\section*{Boron diffusion in irradiated germanium: what the surface does to the enhancement}

Two germanium layers, R and A, are irradiated at 570 $^\circ$C. Both have thickness $d=$ 4000 nm and contain a dilute boron marker at depth $x_m=$ 500 nm, with $x$ measured from the front surface. The front surface of layer R reflects interstitials. That of layer A absorbs them. The back interface at $x=d$ reflects them in both layers. The task is to find the boron diffusivity at the marker in layer A.

\subsection*{Premises and conventions}

An asterisk marks the thermal equilibrium value at the same temperature and Fermi level. Irradiation creates Frankel pairs uniformly at the rate $G$ per volume. The vacancy concentration is held at $C_V^*$ at every depth. Interstitials recombine with vacancies at the net rate $k(C_I C_V^*-C_I^*C_V^*)$, have the constant diffusivity $D_I$, and meet no sink inside the layer. Boron is left out of their balance. The state is steady and depends on $x$ alone.

Boron moves as a boron--interstitial pair. The pairs are in local equilibrium with substitutional boron and interstitials, so their concentration is proportional to $C_B C_I$. With a constant pair diffusivity, the boron flux is
\begin{equation}
J_B=-D_B^*\frac{d}{dx}\!\left(C_B\frac{C_I}{C_I^*}\right)
=-D_B^*\frac{C_I}{C_I^*}\frac{dC_B}{dx}-D_B^*\frac{C_B}{C_I^*}\frac{dC_I}{dx}.
\label{eq:flux}
\end{equation}
The diffusivity $D_B$ is defined as the coefficient of $-dC_B/dx$, which gives
\begin{equation}
\frac{D_B}{D_B^*}=\frac{C_I}{C_I^*}.
\label{eq:ratio}
\end{equation}

The model uses these assumed values at 570 $^\circ$C:
\begin{itemize}
\item generation rate $G=$ 5 × 10¹² cm$^{-3}$\,s$^{-1}$;
\item recombination constant $k=$ 5 × 10⁻¹³ cm$^3$\,s$^{-1}$;
\item equilibrium vacancy concentration $C_V^*=$ 10¹³ cm$^{-3}$;
\item equilibrium interstitial concentration $C_I^*=$ 10¹⁰ cm$^{-3}$;
\item interstitial diffusivity $D_I=$ 10⁻⁶ cm$^2$\,s$^{-1}$.
\end{itemize}
The numerical results below are therefore results of the model.

\subsection*{Wrong attempt}

\textbf{This attempt is wrong.} It treats layer A as if its surface did not matter.

``In the steady state, generation balances recombination at every depth:
\begin{equation}
G=k C_V^*\,(C_I-C_I^*) \qquad\text{(wrong for layer A)}.
\label{eq:wrong}
\end{equation}
Solving for $C_I$ and inserting it into \eqref{eq:ratio} gives
\begin{equation}
\frac{D_B}{D_B^*}=1+S,\qquad S=\frac{G}{k C_V^* C_I^*}.
\label{eq:uniform}
\end{equation}
With $S=$ 100, boron at the marker in layer A diffuses 101 times as fast as in equilibrium.''

\subsection*{The symptom}

Evaluate the answer at the front surface. An absorbing surface holds the interstitials at equilibrium, $C_I(0)=C_I^*$, so \eqref{eq:ratio} requires $D_B/D_B^*=1$ there. The attempt gives 101.

The flux shows the same contradiction. Equation \eqref{eq:uniform} makes $C_I$ uniform, so no interstitials flow toward the surface. A surface that is supposed to absorb the excess would then absorb nothing.

\subsection*{The faulty line}

The fault is \eqref{eq:wrong}. It balances generation against recombination alone and omits the divergence of the interstitial flux. The full steady balance is
\begin{equation}
D_I\frac{d^2C_I}{dx^2}-kC_V^*(C_I-C_I^*)+G=0.
\label{eq:balance}
\end{equation}

In layer R, both boundaries require $dC_I/dx=0$. The uniform concentration from \eqref{eq:wrong} satisfies these conditions and \eqref{eq:balance}, so \eqref{eq:uniform} is correct for that layer. In layer A, the uniform concentration violates the condition at $x=0$.

\subsection*{Mended derivation}

Let $u=C_I-C_I^*$ be the excess concentration, and define the length
\begin{equation}
L=\sqrt{\frac{D_I}{kC_V^*}}.
\end{equation}
Dividing \eqref{eq:balance} by $kC_V^*$ gives
\begin{equation}
L^2\frac{d^2u}{dx^2}-u+\frac{G}{kC_V^*}=0,
\qquad u(0)=0,\qquad \left.\frac{du}{dx}\right|_{x=d}=0.
\end{equation}

A particular solution is the constant $G/(kC_V^*)$. The homogeneous solution with zero slope at the back interface is $B\cosh[(d-x)/L]$. The condition $u(0)=0$ fixes $B=-G/[kC_V^*\cosh(d/L)]$. Hence
\begin{equation}
u(x)=\frac{G}{kC_V^*}\left[1-\frac{\cosh\left((d-x)/L\right)}{\cosh(d/L)}\right].
\end{equation}
Dividing by $C_I^*$ and adding 1 gives the enhancement in layer A:
\begin{equation}
\boxed{\frac{D_B(x)}{D_B^*}=1+S\left[1-\frac{\cosh\left((d-x)/L\right)}{\cosh(d/L)}\right]}
\label{eq:right}
\end{equation}
It equals 1 at the absorbing surface and rises toward the back interface, because the hyperbolic cosine in the numerator falls as $x$ approaches $d$.

The interstitial budget confirms where the excess goes. Integrating \eqref{eq:balance} across the layer gives
\begin{equation}
Gd=kC_V^*\int_0^d u\,dx+D_I\left.\frac{du}{dx}\right|_{x=0}.
\end{equation}
The last term is the flux into the surface and equals $GL\tanh(d/L)$. Its share of the total generation is
\begin{equation}
f_s=\frac{L}{d}\tanh\frac{d}{L}.
\end{equation}
Here $L=$ 4470 nm and $f_s=$ 79.8\%. More than half of the generated interstitials leave through the surface, the very loss that \eqref{eq:wrong} leaves out.

\subsection*{Size of the error}

The table compares the two results for layer A at 570 $^\circ$C.

\begin{center}
\begin{tabular}{lccc}
\hline
Position & Wrong, \eqref{eq:uniform} & Mended, \eqref{eq:right} & Wrong/mended\\
\hline
Front surface & 101 & 1 & 101\\
Marker & 101 & 8.37 & 12.1\\
Back interface & 101 & 30.9 & 3.26\\
\hline
\end{tabular}
\end{center}

At the marker, the attempt overstates the diffusivity by a factor of 12.1. If the irradiation time $t$ is chosen to reach a prescribed product $D_Bt$ at the marker, the wrong diffusivity makes that time too short by the same factor. In layer R, with its reflecting surface, the correct enhancement is 101 at every depth, and using \eqref{eq:uniform} causes no error.

The mended enhancement in layer A climbs from 1 at the absorbing surface to 30.9 at the back interface, and it stays well below the uniform value of 101 at every depth. The figure plots $D_B/D_B^*$ from \eqref{eq:right} against depth, with $S=$ 100, $L=$ 4470 nm and $d=$ 4000 nm held fixed. The horizontal line is the uniform result \eqref{eq:uniform}, which is correct for layer R, and the vertical line is the marker depth.

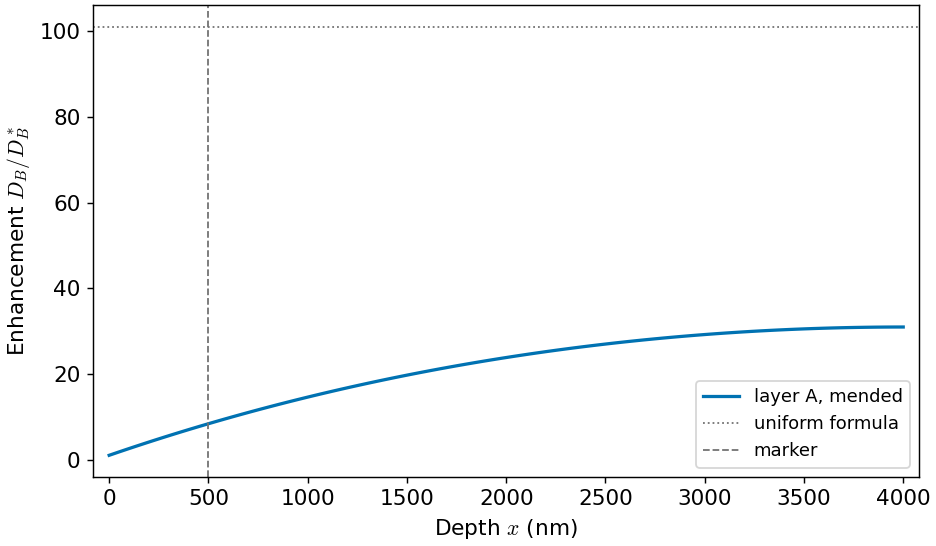

\subsection*{A depth test for the uniform formula}

Measure the error by the fraction of the uniform excess that is missing:
\begin{equation}
\varepsilon(x)=\frac{\cosh\left((d-x)/L\right)}{\cosh(d/L)}.
\end{equation}
For $d/L\to\infty$ at fixed $x/L$, this becomes $e^{-x/L}$. In such a thick layer, a missing fraction of at most $\varepsilon_0$ requires
\begin{equation}
x\ge L\ln\frac{1}{\varepsilon_0}.
\end{equation}
For a tolerance $\varepsilon_0=$ 5\%, the required depth is 1.34 × 10⁴ nm, which exceeds the thickness of layer A.

For layer A itself, the finite-thickness expression applies. Its smallest value, $1/\cosh(d/L)$, occurs at the back interface and equals 70.1\%. No depth in layer A meets the tolerance, so its boron diffusivity must be calculated from \eqref{eq:right}.